\section*{Trip fraction and RC time from two clamp on-times}

\textbf{Data.} My clamp has a resistor $R$ from rail to trigger node and a capacitor $C$ from node to ground. The node starts at zero. An ideal inverter keeps the clamp on until the node reaches a fraction $a$ of the instantaneous rail voltage, $0<a<1$. I apply two rail waveforms, each starting with a step to $V_0$ at $t=0$:
\begin{itemize}
\item decay as $e^{-t/T}$ with $T=30$ ns: on-time $t_d=37.5$ ns;
\item rail held at $V_0$: on-time $t_s=91.6$ ns.
\end{itemize}
Both readings are made up for this exercise and rounded to one decimal. I give them independent errors of standard deviation $\sigma=0.1$ ns and take $T$ as exact. Wanted: $\tau=RC$ and $a$.

\textbf{Forward model.} The node obeys $\tau\dot v=V-v$. With $V=V_0e^{-t/T}$, the ratio $r=v/V$ obeys
\begin{equation}
\dot r=\frac1\tau-\left(\frac1\tau-\frac1T\right)r,\qquad
r(t)=\frac1\tau\int_0^t e^{-s(1/\tau-1/T)}\,ds .
\label{ratio}
\end{equation}
The integrand is positive, so $r$ rises steadily. Setting $r=a$ gives, for $\tau\ne T$,
\begin{equation}
t_d=\frac{\tau T}{T-\tau}\ln\frac{1}{1-a(1-\tau/T)} .
\label{ton}
\end{equation}
At $\tau=T$, (\ref{ratio}) gives $t_d=aT$. For the held rail, $T\to\infty$ gives $t_s=-\tau\ln(1-a)$.

\textbf{Inversion.} I eliminate $a=1-e^{-t_s/\tau}$:
\begin{equation}
\frac{e^{t_d(1/T-1/\tau)}-1}{\tau/T-1}=1-e^{-t_s/\tau}.
\label{inv}
\end{equation}
Is the root unique? By (\ref{ratio}), left minus right is $u\int_0^{t_s}g(s)e^{-us}ds$, where $u=1/\tau$, $g=e^{s/T}-1$ for $s<t_d$ and $g=-1$ for $t_d<s<t_s$. Multiply the integral by $e^{ut_d}$ and call the product $J(u)$. Then
\begin{equation}
J'(u)=\int_0^{t_s}(t_d-s)\,g(s)\,e^{u(t_d-s)}ds>0,
\end{equation}
because both factors change sign together at $t_d$. As $u\to\infty$, $J\to+\infty$. So there is one positive root if $J(0)<0$, that is, if $t_s>T(e^{t_d/T}-1)$. The right side is $74.7$ ns, so my data pass. Solving (\ref{inv}) numerically gives $\tau=99.7$ ns, and then $a=0.601$.

The plot below shows the trip fraction $a$ that each reading alone implies for a trial value of $\tau$, with $T=30$ ns, $t_d=37.5$ ns and $t_s=91.6$ ns held fixed. The curves cross at the solution, where both fall with similar slopes, so a small shift of either one moves the crossing noticeably along $\tau$.

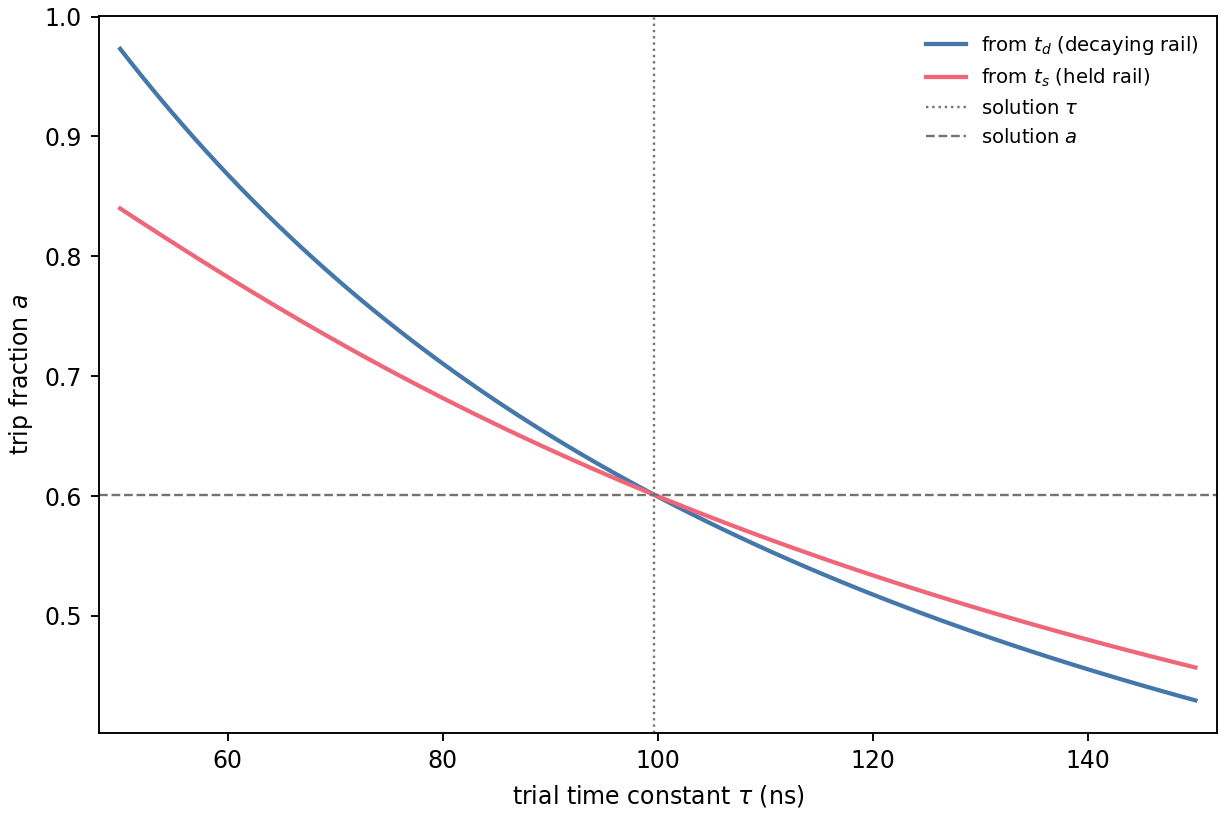

\textbf{Errors.} With $q=\tau/T-1$, I differentiate $r=a$ for each waveform:
\begin{equation}
\delta a=A_d\,\delta t_d+B_d\,\delta\tau=A_s\,\delta t_s+B_s\,\delta\tau,
\end{equation}
\begin{equation}
\begin{aligned}
A_d&=\frac{1+aq}{\tau}, & B_d&=\frac1q\left[\frac{(1+aq)t_d}{\tau^2}-\frac aT\right],\\
A_s&=\frac{1-a}{\tau}, & B_s&=-\frac{(1-a)t_s}{\tau^2}.
\end{aligned}
\end{equation}
Hence
\begin{equation}
\delta\tau=\frac{A_s\,\delta t_s-A_d\,\delta t_d}{B_d-B_s}
=S_s\,\delta t_s+S_d\,\delta t_d,
\end{equation}
with $S_d=22.8$ and $S_s=-3.79$. Substituting back,
\begin{equation}
\delta a=(A_s+B_sS_s)\,\delta t_s+B_sS_d\,\delta t_d .
\end{equation}
To first order, independent errors add in quadrature:
\begin{equation}
\sigma_\tau=\sigma\sqrt{S_s^2+S_d^2},\qquad
\sigma_a=\sigma\sqrt{(A_s+B_sS_s)^2+(B_sS_d)^2}.
\end{equation}
The decay reading dominates $\sigma_\tau$, since $|S_d|>|S_s|$. Reading $t_d$ too long raises $\tau$ and lowers $a$.

\textbf{Result.}
\begin{equation}
\tau=(99.7\pm2.3)\ \text{ns},\qquad
a=0.601\pm0.009.
\end{equation}